Question: How does the error of an RF power reading respond when the load, the frequency or the wiring changes?

I measure the power going into an O₂ bias discharge at 400 kHz with a voltage probe and a current probe at the electrode, and I evaluate P = ½ V I cos φ. Take the true amplitudes to be V = 500 V and I = 2 A and the true phase to be φ = −60°, with the current leading. My current signal runs through a longer cable and reaches the digitiser τ = 5 ns later than the voltage signal. That is 0.200 % of a period. Is the power wrong by about that fraction, and is the reading high or low?

I would also like to predict the error after each of these changes, made one at a time from the same starting point:

(a) The extra delay is moved to the voltage channel.
(b) The drive amplitude is doubled.
(c) The resistance of the load is halved at the same reactance.
(d) The frequency is doubled.
(e) A stray capacitance of 500 pF to ground is added between the probes and the electrode.
(f) A series coil between the probes and the electrode cancels the reactance.

Answer

The reading is high by 2.17 %, more than ten times the fraction you quote. The phase error in radians is 2π times that fraction, counted positive for a late current signal. To first order the relative power error is the phase error multiplied by minus the reactance-to-resistance ratio of the load, a factor that is positive for your capacitive load. Each of your changes can be predicted by asking what it does to these two factors, apart from any loss in the coil of (f), which adds an error of its own.

Premises and conventions

Replace the discharge by a model load, a linear impedance Z = R + jX with R > 0, in a sinusoidal steady state at angular frequency ω = 2πf. All numbers below belong to this model. The probes do not load the circuit, and their gains are correct unless stated otherwise. Write

v(t) = V cos ωt,   i(t) = I cos(ωt − φ).

Then Z = (V/I) exp(jφ) and tan φ = X/R. A capacitive load has a leading current, φ < 0 and X < 0. Angles in formulas are in radians.

The product of the two signals is ½ V I [cos φ + cos(2ωt − φ)], and the second term averages to zero over a period. The real power P and the reactive power Q are

P = ½ V I cos φ = ½ I² R,   Q = ½ V I sin φ = ½ I² X.

Let the measured phase be φ + δ. A current channel that is late by τ records I cos(ωt − φ − ωτ), so δ = ωτ. A late voltage channel corresponds to negative τ and negative δ.

Where the amplification comes from

The indicated power is Pₘ = ½ V I cos(φ + δ). Expanding the cosine gives

Pₘ = P cos δ − Q sin δ.   (1)

The phase error thus counts a part of the reactive power as real power. Define the signed amplification factor A = −Q/P = −tan φ = −X/R, which is positive for a capacitive load. The relative error ε = (Pₘ − P)/P is

ε = A sin δ − (1 − cos δ).   (2)

Its first-order part in δ is

ε₁ = −tan φ · δ = −(X/R) δ = A δ.   (3)

Since |δ − sin δ| ≤ |δ|³/6 and 1 − cos δ ≤ δ²/2, the two differ by

|ε − ε₁| ≤ δ²/2 + |A| |δ|³/6.   (4)

Dividing this bound by |Aδ| shows that (3) is the leading term when |δ| is small compared with both 1 and |A|. In that range the sign rule is this: an error that moves the measured phase toward zero raises the reading, and one that moves it toward ±π/2 lowers it.

The starting point

Your values give R = 125 Ω, X = −217 Ω, P = 250 W and Q = −433 var. The amplification factor is A = √3, which amounts to 3.02 % of power per degree of phase error.

The delay gives δ = 0.0126 rad, or 0.72°. It moves the measured phase toward zero, so the reading must be high. Equation (3) predicts +2.18 % and equation (2) gives +2.17 %, with a difference bounded according to (4) by 0.0080 percentage points. The indicated power is 255.4 W, an excess of 5.42 W.

(a) Delay moved to the voltage channel

Reasoning. The load and A are unchanged, while δ changes sign. The measured phase moves toward −π/2, so the reading should be low by nearly the amount by which it was high. The term −(1 − cos δ) in (2) is negative for either sign of δ, so the deficit should slightly exceed the former excess.

Calculation. Equation (2) gives ε = −2.18 %, and the indicated power is 244.5 W.

If the move reverses the whole delay between the channels, the term Q sin δ cancels in the mean of the two readings. By (1) that mean is P cos δ, which is low by 0.0079 % whatever the value of A.

(b) Drive amplitude doubled

Reasoning. Assume that Z stays the same. Then V and I both double, P and Q both grow by a factor of 4, and their ratio is unchanged. The delay is unchanged too. The relative error should stay where it was, and the error in watts should be four times as large.

Calculation. The true power is 1000 W and the excess is 21.7 W, still +2.17 %. If the higher drive changes Z, the relative error follows the new value of X/R, as in (c).

Amplitude errors behave differently from phase errors. Relative gain errors g₁ and g₂ in the two channels multiply the reading by (1 + g₁)(1 + g₂), so that to first order in all three errors

ε ≈ g₁ + g₂ + A δ.

The gain errors enter with a coefficient of 1 at every load phase.

(c) Resistance halved

Reasoning. Compare the two loads at equal current amplitude. The reactive power ½ I² X is the same, and so is the spurious contribution −Q sin δ. The real power ½ I² R is halved. The reading should remain high, with about twice the relative error.

Calculation. Now A = 2√3 and φ = −73.9°, and (2) gives ε = +4.35 %. Doubling |X| at fixed R produces the same A and therefore the same error.

Because A is a tangent, it grows without bound as φ approaches −π/2. With your delay the error is +7.12 % at φ = −80° and +14.4 % at φ = −85°. With the delay in the voltage channel, the measured phase passes −π/2 once φ lies below -89.28°, and the indicated power is then negative although the load absorbs power.

How does the error from the same delay vary over the range of load phases? The plot shows ε from (2) against φ at 400 kHz, with the delay of 5 ns in either the current or the voltage channel. Both curves pass close to zero for a resistive load, change sign between capacitive and inductive loads, and steepen as the load becomes more reactive, so that the short step from the starting point at −60° to the load of (c) at −73.9° already doubles the error.

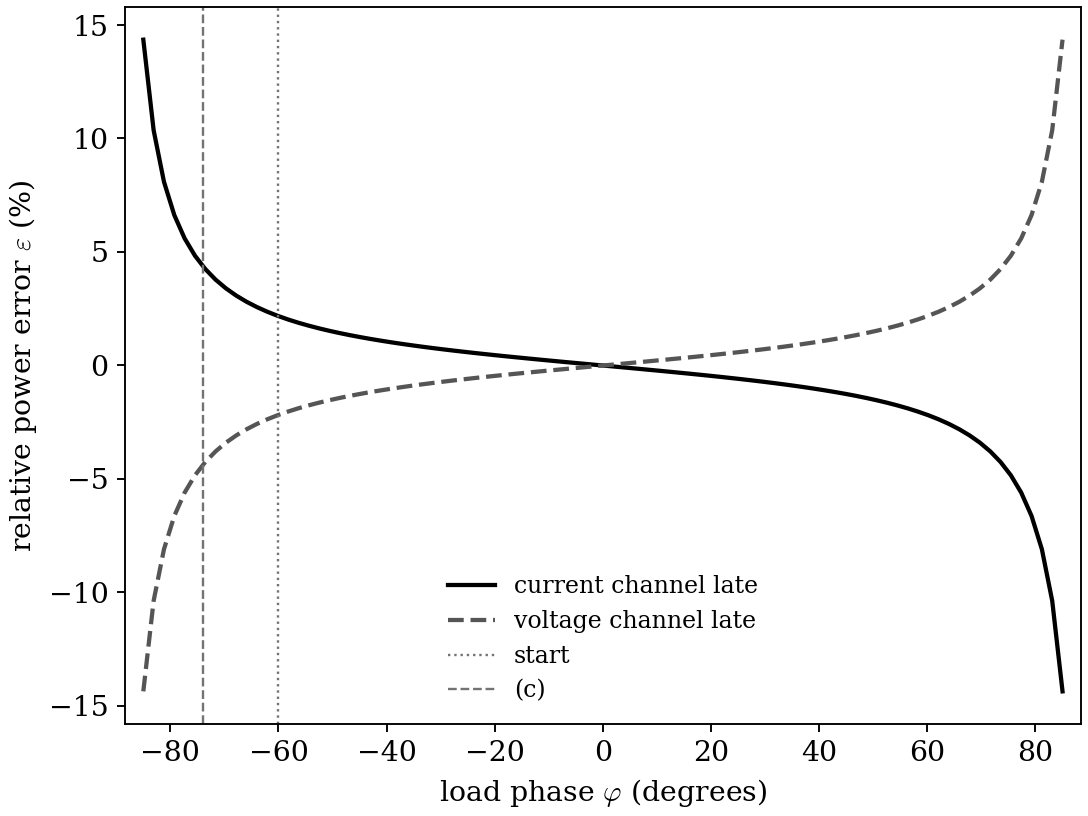

(d) Frequency doubled

Reasoning. A fixed delay gives a phase error proportional to ω, so δ doubles. The response of A depends on how Z varies with frequency, which an impedance given at one frequency does not determine. Consider three assumed behaviours, all with your Z at 400 kHz.

First, let the load keep its phase. Then A is constant and the error should double.

Second, let the load be a fixed resistance R in series with a fixed capacitance C. Then X = −1/(ωC) and A = 1/(ωRC). The fall of A cancels the rise of δ:

ε₁ = τ/(RC).   (5)

The first-order error should not change at all.

Third, let the load be a fixed resistance Rₚ in parallel with a fixed capacitance Cₚ. Its admittance is 1/Z = 1/Rₚ + jωCₚ, so A = ωRₚCₚ. Both factors now rise with frequency:

ε₁ = ω² Rₚ Cₚ τ.   (6)

The error should grow by a factor of about 4.

Calculation. At fixed phase, (2) gives +4.32 % at 800 kHz.

The series model needs C = −1/(ωX) = 1.84 nF, evaluated at the original frequency, so RC = 230 ns. At the doubled frequency its phase is −40.9° and its error is +2.14 %. The small drop from the starting value comes from the terms of (2) beyond first order.

The parallel model needs Rₚ = (R² + X²)/R = 500 Ω and Cₚ = −X/[ω(R² + X²)] = 1.38 nF, again at the original frequency. At the doubled frequency its phase is −73.9° and its error is +8.67 %.

The absence of ω from (5) can also be seen in the time domain. Let u be the capacitor voltage, with C du/dt = i, and let ⟨ ⟩ denote the average over a period. To first order the recorded current is i − τ di/dt. The resistor contributes no error at this order, because ⟨i di/dt⟩ = 0. For the capacitor, integration by parts gives

−τ ⟨u di/dt⟩ = τ ⟨i du/dt⟩ = τ ⟨i²⟩/C.

Dividing by the true power R⟨i²⟩ returns τ/(RC) for any smooth periodic current of zero mean, the condition that makes u periodic and removes the boundary term.

(e) Stray capacitance added

Reasoning. Take the added capacitance C₀ to be lossless, and hold the electrode voltage fixed so that the discharge is undisturbed. The capacitor takes no real power, but the current probe now sees its current as well. It adds −½ ωC₀V² to a reactive power that is already negative. The reading should rise although the true power stays the same.

Calculation. With P = ½ V²/Rₚ, the amplification factor at the probes becomes

A′ = A + ωC₀Rₚ.   (7)

The added term is 0.628, so A′ = 2.36 and the phase at the probes is −67.0°. The error grows to +2.96 %.

Suppose that with the discharge off the load consists of C₀ alone. At the same voltage, (1) then gives a reading of ½ ωC₀V² sin δ = 1.97 W for a load that absorbs nothing. Since (1) is linear in P and Q, subtracting this reading removes the part of the error caused by C₀. The original +2.17 % remains, because it comes from the reactive power of the discharge itself.

(f) Reactance cancelled by a coil

Reasoning. A series inductance with ωL = −X makes the load at the probes purely resistive. The cosine is then at its maximum, so the first-order error vanishes and a phase error of either sign lowers the reading. If the coil has resistance, however, the probes also count its loss, which raises the reading relative to the discharge power.

Calculation. The required inductance is L = 86.1 μH. For a lossless coil A = 0 at the probes, and (2) gives ε = −(1 − cos δ) = −0.0079 %. A coil of twice this inductance would make the load inductive, with A = −√3, and your late current channel would then give the negative error found in (a).

Now give the cancelling coil a series resistance r and a quality factor q = ωL/r. The same current flows through r and R, so the ratio of coil loss to discharge power is r/R = |X|/(qR) = A/q, where A = √3 is the factor of the discharge alone. Relative to the discharge power, the reading is in error by

ε = (1 + A/q) cos δ − 1.   (8)

The ratio |X|/R has returned, with 1/q in the place of δ. For an assumed q = 50, the resistance is r = 4.33 Ω and the error is +3.46 %, which is larger than the error you started with.

Equating (8) with (2) gives (A/q) cos δ = A sin δ, so the break-even quality factor is q = cot δ = 79.6, independent of A. The coil improves the reading if its quality factor exceeds this value. If r is known, subtracting ½ I² r from the reading removes the coil loss and leaves an error of second order in δ.

How much delay can be tolerated

To keep the relative error within ±η at the starting point, (3) requires

|δ| ≤ η R/|X|,   or   |τ| ≤ η R/(ω|X|).

For η = 1 % this is 0.33°, or 2.30 ns. The limits without linearisation follow from cos(φ + δ) = (1 ± η) cos φ. On the branch where the measured phase stays negative, and for (1 + η) cos φ < 1, they are

δ = −φ − arccos[(1 ± η) cos φ].

The delay of the current channel relative to the voltage channel must therefore lie between −2.29 ns and +2.30 ns. Your 5 ns is more than twice the upper limit.